Henry–Lang capture: comments on a level that falls out of a continuum

COMMON GROUND

[1] Direction of the sweep. Energies are measured from the band edge, upward for the carrier. The empty bound level has energy ε(t), and α = |dε/dt| > 0 is its speed. Capture means that the carrier starts in a band state of energy e > 0 and ends in the level after the level has moved down through e, through the edge and into the gap. Carriers are treated as spinless, one at a time, in a volume Ω. The claim for one straight sweep is

P(e) = (2π|V_e|²/ħα) exp[−∫_0^e Γ(e′)de′/(ħα)].

The first factor is the pick-up at ε = e. The second is the chance of not being given back between e and the edge.

[2] What the contact coupling supplies. Let V_k be the real matrix element between the level and band state k, and Γ(e) = 2πV_e²ρ(e), so that Γ/ħ is a decay rate of probability. In a zero-range model an s-like level couples to the band amplitude at one point, so V_k² = V² is the same for all k and scales as 1/Ω. An isotropic parabolic band of mass m has

ρ(e) = Ω m^(3/2) √e/(√2 π²ħ³).

Hence Γ(e) = C√e, with 2πV²Ω = √2 π²ħ³C/m^(3/2), and ∫_0^e Γ de′ = (2/3)C e^(3/2).

[3] What the lattice supplies. One harmonic coordinate x, of mass M and frequency ω, moves the empty level: ε = −D + γx. Define λ = γ²/(2Mω²) and E_b = D²/(4λ). At the edge x = D/γ, and the elastic energy there is Mω²D²/(2γ²) = E_b. So E_b is the lattice energy needed to bring the level to the band.

[4] From passages to a cross section. Let R(e) be the capture rate of one carrier of energy e in Ω. Downward passages are counted, each one is replaced by a straight sweep with the speed it has at the edge, and passages are treated as independent. With ⟨…⟩ the Maxwell average and u = √(8kT/πm) the mean carrier speed, σ = Ω⟨R⟩/u.

[5] What E_∞ means. Both routes below give σ = A(T) exp(−E_b/kT*), where kT* = (ħω/2)coth(ħω/2kT). Plotted against 1/kT, the logarithm of the exponential factor is curved. Its local slope defines

E_∞ = E_b d(1/kT*)/d(1/kT), and σ_∞ = A exp(E_∞/kT − E_b/kT*).

With these definitions σ = σ_∞ exp(−E_∞/kT) holds at each temperature. E_∞ leaves out the temperature dependence of A.

ROUTE I: ENERGY REPRESENTATION AND FLUX THROUGH THE EDGE

[6] Turn the sweep round. The Hamiltonian is real and symmetric. Its evolution operator is a time-ordered product of factors exp[−iH(t)δt/ħ], each symmetric. Transposing the product reverses the order of the factors, which gives the evolution under H(−t). The probability band state → level in a downward sweep therefore equals the probability level → band state in an upward sweep of the same speed. The second problem has the simpler initial condition.

[7] Solve the upward sweep. With level amplitude a and band amplitudes b_k,

iħ da/dt = αt a + Σ_k V_k b_k,
iħ db_k/dt = e_k b_k + V_k a.

Write a(t) = ∫ A(E) exp(−iEt/ħ) dE. The second equation gives b_k(t) = ∫ V_k A(E)/(E − e_k) exp(−iEt/ħ) dE. In the first, multiplication by t becomes −iħ d/dE after an integration by parts, so

dA/dE = (i/ħα)[E − Σ_k V_k²/(E − e_k)] A,
A(E) = N exp(iE²/2ħα) Π_k (E − e_k)^(−iη_k), with η_k = V_k²/(ħα).

[8] Choose the path. It runs just above all e_k and ends in the directions where exp(iE²/2ħα) decays, upper right and lower left. For t → −∞ the factor exp(−iEt/ħ) vanishes in the upper half-plane, and the stationary point E = αt contributes to b_k a term of order V_k/(αt − e_k). Both vanish, so the band starts empty, as required.

[9] Where the exponential comes from. Above the axis, E − e_k has phase π when E < e_k and phase 0 when E > e_k. Thus |A|² falls by the factor exp(−2πη_k) each time E rises past a level:

|A(E)|² = |A(−∞)|² exp[−(2π/ħα) Σ_(e_k<E) V_k²].

The stationary point gives |a|² = 2πħα|A(αt)|² for t → −∞. Setting this to 1 fixes |A(−∞)|² = 1/(2πħα).

[10] Where the prefactor comes from. For t → +∞ the path is pushed down and catches on e_k. Take this limit at fixed level spacing, and then let Ω → ∞. Each η_k tends to 0, the singularity of b_k becomes a simple pole, and |b_k|² = 4π²V_k²|A(e_k)|². Inserting [9] and replacing the sum by an integral,

|b_k|² = (2πV_k²/ħα) exp[−∫_0^e Γ de′/(ħα)].

By [6] this is P(e).

[11] Thermal lattice from a Laguerre sum. In oscillator state n the mean of exp[i(κx + μp)] is exp(−v/2)L_n(v), with v = ħκ²/(2Mω) + Mħωμ²/2. With q = exp(−ħω/kT) and weights (1 − q)qⁿ, the generating function of the Laguerre polynomials gives

(1 − q) Σ_n qⁿ L_n(v) exp(−v/2) = exp[−(v/2)coth(ħω/2kT)].

This is the characteristic function of a Gaussian in x and p, uncorrelated, with ⟨x²⟩ = kT*/(Mω²) and ⟨p²⟩ = MkT*. The passages are drawn from this phase-space (Wigner) distribution. Hence ε has mean −D and variance s² = 2λkT*, while dε/dt is independent of ε, with mean 0 and variance ω²s².

[12] Flux through the edge. Downward passages with speeds in dα occur at the rate α p(0)p(α)dα, where p(0) = exp(−D²/2s²)/(√(2π)s) and D²/2s² = E_b/kT*. The α of the flux cancels the 1/α of P. With y = α/(ωs),

R(e) = (2πV²/ħ) exp(−E_b/kT*)/√(4πλkT*) × ∫_0^∞ dy (2π)^(−1/2) exp[−y²/2 − 2Ce^(3/2)/(3ħωs y)].

[13] Average over carriers. Put e = kT z² and g = 2C(kT)^(3/2)/(3ħωs). Then [2] and [4] give

σ = A exp(−E_b/kT*), A = √2 π²ħ²C K/[m^(3/2) u √(4πλkT*)],
K = (4/√π) ∫_0^∞ dz z² exp(−z²) ∫_0^∞ dy (2π)^(−1/2) exp(−y²/2 − gz³/y).

For g → 0, K = 1/2: half of the Gaussian speeds point downward.

[14] Slope. Since 1/kT* = (2/ħω)tanh(ħω/2kT), differentiation gives

E_∞ = E_b sech²(ħω/2kT).

The function sech² falls steadily as its positive argument grows and reaches 1 at argument 0. So E_∞ tends to E_b only for kT ≫ ħω, and at each finite temperature E_∞ < E_b.

ROUTE II: TIME REPRESENTATION AND CLOSED ORBITS

[15] Eliminate the band. Now the level falls, ε = −αt, and the carrier starts in state q of energy e. Integrating the band equations and inserting them into the level equation gives

iħ da/dt = −αt a + V_q exp(−iet/ħ) − (i/ħ) ∫_0^∞ dτ Σ_k V_k² exp(−ie_kτ/ħ) a(t − τ).

Replace a(t − τ) by a(t) exp(iετ/ħ), with ε taken at time t. The memory term becomes [Δ(ε) − iΓ(ε)/2] a(t), with Δ(ε) the principal value of ∫ Γ(e′)/[2π(ε − e′)] de′.

[16] The level shift. For Γ = C√e, cut the band at a top energy, subtract Δ(0), and let the top go to infinity:

Δ(ε) − Δ(0) = (Cε/2π) ∫_0^∞ de′/[√e′(ε − e′)].

With e′ = εζ² and ε > 0 this is proportional to the principal value of ∫_0^∞ dζ/(1 − ζ²). The substitution ζ → 1/ζ maps the part below 1 onto minus the part above 1, so the difference vanishes. For ε < 0 the integral gives C√|ε|/2, a real shift that alters the phase of a. The constant Δ(0) is absorbed in ε, so the sweep inside the band stays straight.

[17] One Fresnel integral. The level equation now has the solution

a(t) = −(iV_q/ħ) ∫_(−∞)^t dr exp[−ier/ħ + iα(t² − r²)/2ħ − (1/2ħ)∫_r^t Γ dt′],

up to phases from Δ below the edge. The phase in r is stationary at r₀ = −e/α, the moment when ε = e. Around r₀ take Γ as constant and set r = r₀ + θ. The exponent is −iαθ²/2ħ + Γθ/2ħ. Completing the square turns the Γ term into a shift of θ along the imaginary direction and a pure phase. So the squared modulus of the θ integral is 2πħ/α, with no correction from the width. The decay from r₀ to the edge remains, and dt′ = −dε/α converts it:

|a|² = (V_q²/ħ²)(2πħ/α) exp[−∫_0^e Γ de′/(ħα)] = P(e).

[18] Thermal lattice from mean energies. By Bloch's theorem for a harmonic oscillator in thermal equilibrium, an operator B linear in x and p has ⟨exp(iB)⟩ = exp(−⟨B²⟩/2). By the virial theorem, potential and kinetic energy each hold half of the mean energy U, and stationarity of ⟨x²⟩ makes ⟨xp + px⟩ vanish. The phase-space density is then proportional to exp(−W/U), with W the energy of an orbit. The partition function 1/[2 sinh(ħω/2kT)] gives U = (ħω/2)coth(ħω/2kT) = kT*. Equal steps in W enclose equal phase-space areas, so W has the density exp(−W/kT*)/kT*.

[19] Count orbits. On an orbit, ε oscillates about −D with squared amplitude 4λW. It reaches the edge if W > E_b, falls through it once per period, and has there α² = 4λω²(W − E_b). Therefore

R(e) = (ω/2π) ∫_(E_b)^∞ (dW/kT*) exp(−W/kT*) P(e).

Put W = E_b + kT*y²/2, so that α = ωs y with s² = 2λkT*. Then dW = kT* y dy, the y cancels against the 1/α of P, and

R(e) = (V²/ħs) exp(−E_b/kT*) ∫_0^∞ dy exp[−y²/2 − 2Ce^(3/2)/(3ħωs y)].

Multiplying by Ω/u, inserting V²Ω from [2] and averaging over e = kT z² gives σ = A exp(−E_b/kT*), with A = π√π ħ²C K/(m^(3/2) u s) and

K = (4/√π) ∫_0^∞ dz z² exp(−z²) ∫_0^∞ dy (2π)^(−1/2) exp(−y²/2 − gz³/y), g = 2C(kT)^(3/2)/(3ħωs).

[20] Slope from energy fluctuations. The derivative of U with respect to 1/kT is minus the variance of the oscillator energy, and for the levels (n + 1/2)ħω that variance is U² − (ħω/2)². Hence

E_∞ = E_b[1 − (ħω/2kT*)²].

It approaches E_b when the mean energy kT* far exceeds ħω/2. Because kT* = (ħω/2)coth(ħω/2kT), this requires kT ≫ ħω.

A MODEL TRAP IN GERMANIUM

[21] Inputs. The mode is assumed to have the compiled TO wavenumber of Ge, 300.9 cm⁻¹ at 300 K (Ioffe Institute), held fixed with temperature, so ħω = 37.3 meV. The trap is a model with assumed D = 0.2 eV, λ = 0.2 eV, band mass 0.2 electron masses, and width Γ = 50 meV at e = 25 meV. When filled, the relaxed level lies D + 2λ = 0.600 eV below the edge, inside the compiled gap of 0.66 eV (Wing 2021).

[22] Values. At 300 K, kT* = 30.2 meV against kT = 25.9 meV. The barrier is E_b = 50 meV, the slope E_∞ = 30.9 meV. With g = 0.214 and K = 0.282, the model gives σ = 1.28 nm² and σ_∞ = 4.23 nm². The ratio E_∞/E_b is 0.200 at 150 K, 0.618 at 300 K and 0.880 at 600 K. Reading E_∞ as the barrier at 300 K would understate E_b by 19.1 meV.

The slope E_∞ rises from nearly zero in the cold toward the barrier E_b, but stays below it over the whole temperature range shown. The curve is for the model trap, with ħω = 37.3 meV and E_b = 50 meV held fixed.

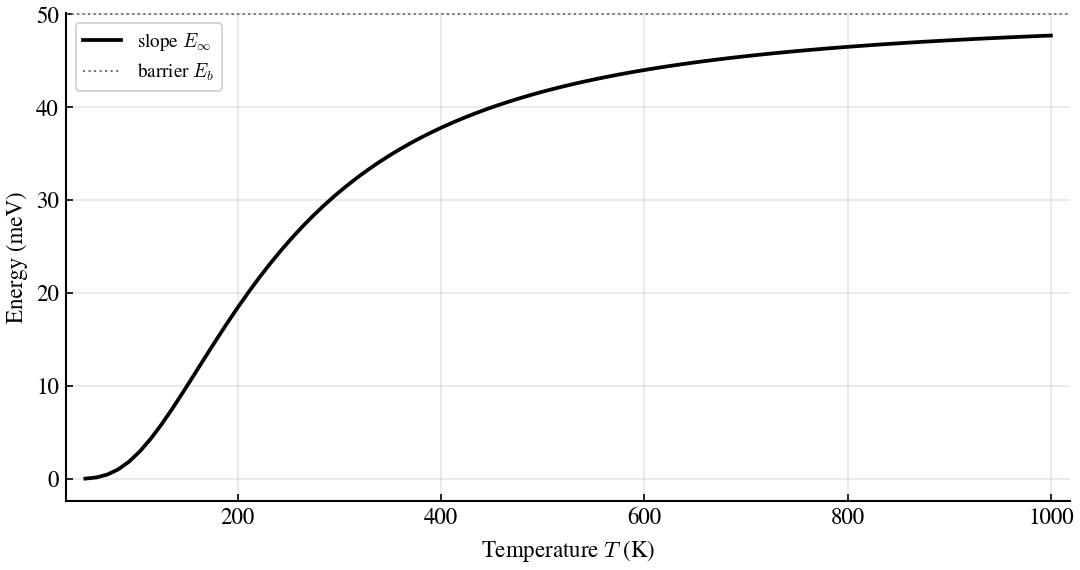

WHAT EACH ROUTE ASSUMES

[23] Both routes assume [1]–[4]: a single carrier, contact coupling, a parabolic band, a level linear in one harmonic coordinate, straight and independent downward passages, and no reaction of the carrier on the lattice during a passage. Both draw the passages from the thermal phase-space distribution of the empty trap.

[24] Route I assumes in addition a real symmetric Hamiltonian, a sweep extended to infinite times, and the order of limits in [10]. It needs no slow variation of Γ.

[25] Route II assumes in addition that the band's memory is short compared with the time over which ε and a's slow factor change, and that Γ is constant over the time √(ħ/α) around the pick-up, which is an energy window √(ħα). It needs neither the reversed sweep nor a real Hamiltonian: with complex V_k, |V_k|² takes the place of V_k².